## How do the mass and resonance of a pinned domain wall scale?

**Question.** A domain wall is pinned at a notch in a perpendicularly magnetised Co/Ni strip. I want to treat it as a particle with a Döring mass, friction and a spring. Which parameters set the resonance frequency, when does the wall stop oscillating, and where does the particle picture change?

---

**Answer.** Two rates and the damping constant $\alpha$ control the small-amplitude motion. One rate, $\omega_N$, comes from the transverse anisotropy of the wall. The other, $\omega_k$, comes from the notch. The resonance lies at their geometric mean.

### Model and conventions

I use SI units, $\gamma>0$ in rad s⁻¹ T⁻¹, and

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

The polar angle $\theta$ is measured from the film normal, and $\phi$ from the preferred in-plane direction of the wall magnetisation. The energy density is

$$A(\nabla\mathbf m)^2+K\sin^2\theta+K_h\sin^2\theta\sin^2\phi,\qquad K_h=\tfrac12\mu_0M_s^2\Delta N .$$

$K$ is the effective perpendicular anisotropy, and $\Delta N$ is the difference of the wall's two in-plane demagnetising factors. The wall is straight, has uniform $\phi$, and keeps the profile $\theta=2\arctan e^{(x-q)/\Delta}$ with $\Delta=\sqrt{A/K}$. This fixed width presumes $K_h\ll K$.

Project the equation of motion on displacement and rotation, using $\int\sin^2\theta\,dx=2\Delta$ and $\int\theta'^2dx=2/\Delta$. With $E$ the energy per wall area,

$$\frac{2M_s}{\gamma}\dot q=\frac{\partial E}{\partial\phi}+\frac{2\alpha M_s\Delta}{\gamma}\dot\phi,\qquad
\frac{2M_s}{\gamma}\dot\phi=-\frac{\partial E}{\partial q}-\frac{2\alpha M_s}{\gamma\Delta}\dot q .$$

So $p=2M_s\phi/\gamma$ is the momentum per area, and $\eta=2\alpha M_s/(\gamma\Delta)$ is the friction per area. For small $\phi$ the transverse energy is $\mu_0M_s^2\Delta N\,\Delta\,\phi^2$. Setting it equal to $p^2/2m$ gives

$$m=\frac{2}{\mu_0\gamma^2\Delta N\,\Delta}.$$

**The notch.** Let the strip width be $w(x)=w_0+x^2/R$, with gently sloping edges. The wall energy per area is $\sigma=4\sqrt{AK}$. Averaging $w$ over the wall profile gives, per neck area,

$$E_{\rm notch}=\sigma\left[1+\frac{q^2+\pi^2\Delta^2/12}{Rw_0}\right],\qquad k=\frac{2\sigma}{Rw_0}.$$

In the other terms I keep the neck cross-section, which presumes $q^2,\Delta^2\ll Rw_0$.

### Dimensional analysis

The undamped linear problem contains $2M_s/\gamma$ (J s m⁻³), $\Delta$ (m), $k$ (J m⁻⁴) and $\mu_0M_s^2\Delta N\,\Delta$ (J m⁻²). Four quantities in three independent units leave one dimensionless group. Define

$$\omega_N=\gamma\mu_0M_s\Delta N,\qquad \omega_k=\frac{\gamma k\Delta}{2M_s}=\frac{4\gamma A}{M_sRw_0},\qquad r=\frac{\omega_k}{\omega_N}.$$

Every frequency is then $\omega_N$ times a function of $r$ and $\alpha$. In particular,

$$\omega_0=\sqrt{k/m}=\sqrt{\omega_N\omega_k}=2\gamma\sqrt{\frac{\mu_0A\,\Delta N}{Rw_0}} .$$

At fixed $A$, $\Delta N$ and notch shape, $M_s$ and $K$ cancel. Halving $R$ raises $\omega_0$ by $\sqrt2$.

### Damping: weak and strong

For motion as $e^{\lambda t}$, the two linearised equations give

$$(1+\alpha^2)\lambda^2+\alpha(\omega_N+\omega_k)\lambda+\omega_N\omega_k=0 .$$

The energy linewidth is $\Gamma=\alpha(\omega_N+\omega_k)/(1+\alpha^2)$. A particle with mass $m$ and friction $\eta$ alone has $\eta/m=\alpha\omega_N$. The difference comes from damping of the rotation, so the particle picture needs $r\ll1$ and $\alpha^2\ll1$.

The oscillation frequency for small $\alpha$ at fixed $r$ is

$$\omega_d=\omega_0\left[1-\alpha^2\,\frac{1+6r+r^2}{8r}+\dots\right].$$

The wall oscillates when $\alpha|1-r|<2\sqrt r$, that is, for

$$r_c<r<\frac1{r_c},\qquad r_c=\left(\frac{\sqrt{1+\alpha^2}-1}{\alpha}\right)^2 .$$

- **Small $\alpha$:** $r_c\to\alpha^2/4$, so the window is wide.
- **Large $\alpha$:** $\sqrt{r_c}\to1-1/\alpha$, so the window closes around $r=1$.

The quality factor, defined as $\sqrt{\omega_N\omega_k/(1+\alpha^2)}/\Gamma$, is

$$Q=\frac{\sqrt{1+\alpha^2}}{\alpha}\,\frac{\sqrt r}{1+r}.$$

It peaks at $r=1$ with $\sqrt{1+\alpha^2}/(2\alpha)$.

The rate ratio $r$ runs along the horizontal axis of the figure, which shows $Q$ for an assumed damping constant $\alpha$ = 0.03 and for ten and a hundred times that value. The wall oscillates where a curve lies above the line $Q=1/2$. This window is centred on $r=1$ on the logarithmic axis and narrows as $\alpha$ grows.

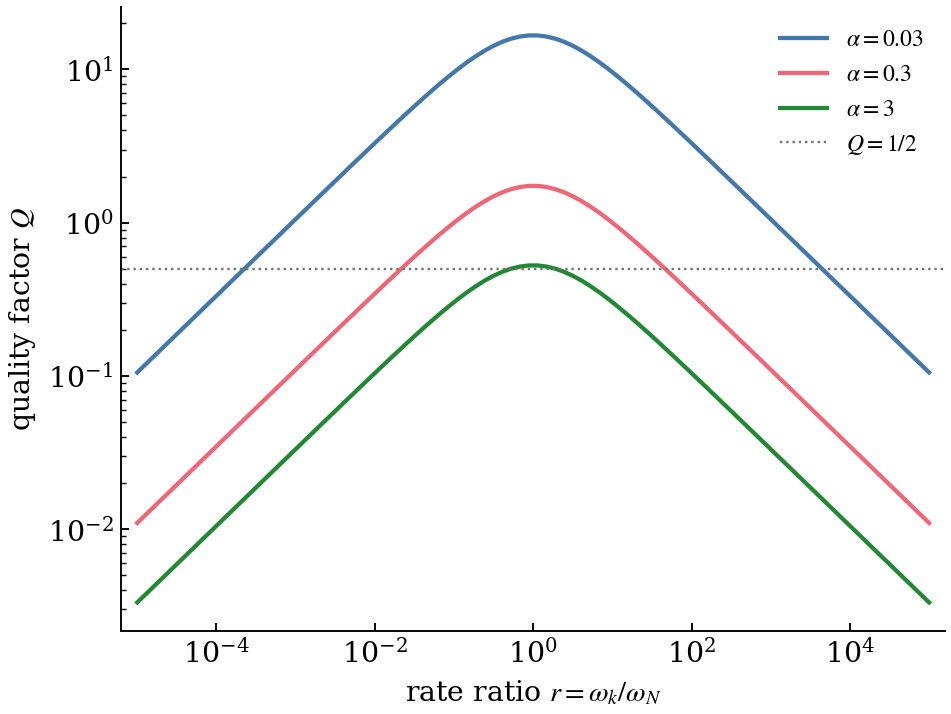

### Pinning: soft and stiff

**Soft notch, $r\ll\alpha^2/4$ with $\alpha\ll1$.** The wall creeps back at the slow rate

$$|\lambda|=\frac{\omega_k}{\alpha}\left(1+\frac{r}{\alpha^2}+\dots\right),$$

whose leading term is $k/\eta$. The mass has dropped out.

**Intermediate, $r_c\ll r\ll1$.** This is the Döring oscillator, with frequency $\sqrt{k/m}$ and linewidth near $\alpha\omega_N$.

**Stiff notch or small $\Delta N$, $r\gg1$.** The equation for $\lambda$ is symmetric under $\omega_N\leftrightarrow\omega_k$. The linewidth is now set by $\alpha\omega_k$, and beyond $1/r_c$ the slow rate tends to $\omega_N/\alpha$. As $\Delta N\to0$ the mass diverges and the restoring torque on $\phi$ vanishes.

### Amplitude: small and large

Set $\alpha=0$ and keep the full $\sin^2\phi$. Then $\psi=2\phi$ obeys the pendulum equation $\ddot\psi=-\omega_0^2\sin\psi$. Energy conservation gives the critical displacement

$$q_c=\frac{\Delta}{\sqrt r},\qquad \frac{q_c^2}{Rw_0}=\frac{K_h}{2K}.$$

The second relation shows that $K_h\ll K$ also keeps $q_c^2\ll Rw_0$. With $\mathcal K(s)=\int_0^{\pi/2}(1-s\sin^2\vartheta)^{-1/2}d\vartheta$ and maximum displacement $a$:

- **$a<q_c$:** $\omega(a)=\dfrac{\pi\omega_0}{2\mathcal K(a^2/q_c^2)}\simeq\omega_0\left(1-\dfrac{a^2}{4q_c^2}\right)$ for small $a$.
- **$a\to q_c$ from below:** $\omega(a)\simeq\pi\omega_0/\ln[16/(1-a^2/q_c^2)]$, which falls to zero.
- **$a>q_c$:** $\phi$ rotates continuously and $q$ keeps its sign. The position oscillates at $\pi\omega_0(a/q_c)/\mathcal K(q_c^2/a^2)$. For $q_c\ll a\ll\sqrt{Rw_0}$ this becomes $2\omega_0(a/q_c)[1-q_c^2/(4a^2)]$.

### Numbers for a model Co/Ni strip

All inputs here are assumed: $M_s$ = 7 × 10⁵ A/m, $A$ = 1.2 × 10⁻¹¹ J/m, $K$ = 3 × 10⁵ J/m³, $\Delta N$ = 0.05, $\alpha$ = 0.03 and a $g$-factor of 2. The assumed neck is 100 nm wide and 5 nm thick, with $R$ = 200 nm.

| Quantity | Model value |
|---|---|
| $\Delta$ | 6.32 nm |
| $m$ | 1.63 × 10⁻⁷ kg/m² |
| mass of the wall, $m w_0 t$ | 8.13 × 10⁻²³ kg |
| $k$ | 7.59 × 10¹¹ J/m⁴ |
| $\omega_N$ | 7.74 ns⁻¹ |
| $\omega_k$ | 0.603 ns⁻¹ |
| $r$ | 0.0780 |
| $\omega_0/2\pi$ | 0.344 GHz |
| $Q$ | 8.64 |
| $q_c$ | 22.7 nm |

The premises are met: $K_h/K$ = 0.051 and $\Delta^2/(Rw_0)$ = 0.0020. The linewidth is 1.08 times the particle value $\alpha\omega_N$.

Changing one parameter at a time puts the crossovers here:

- **Rotation damping equals translation damping** ($r=1$) at $\Delta N$ = 0.0039.
- **Oscillation ceases** when $\alpha$ reaches 0.606, or when $R$ grows to 69.3 µm.
- **The motion becomes strongly nonlinear** as $a$ approaches $q_c$. At an assumed amplitude of 10 nm, the undamped frequency is 0.326 GHz.

This model wall therefore lies in the Döring window: $r$ is above $r_c$ = 2.25 × 10⁻⁴ and below 1. To raise its frequency, sharpen the notch or increase $\Delta N$; changing $M_s$ alone at fixed $A$, $\Delta N$ and notch shape leaves $\omega_0$ unchanged.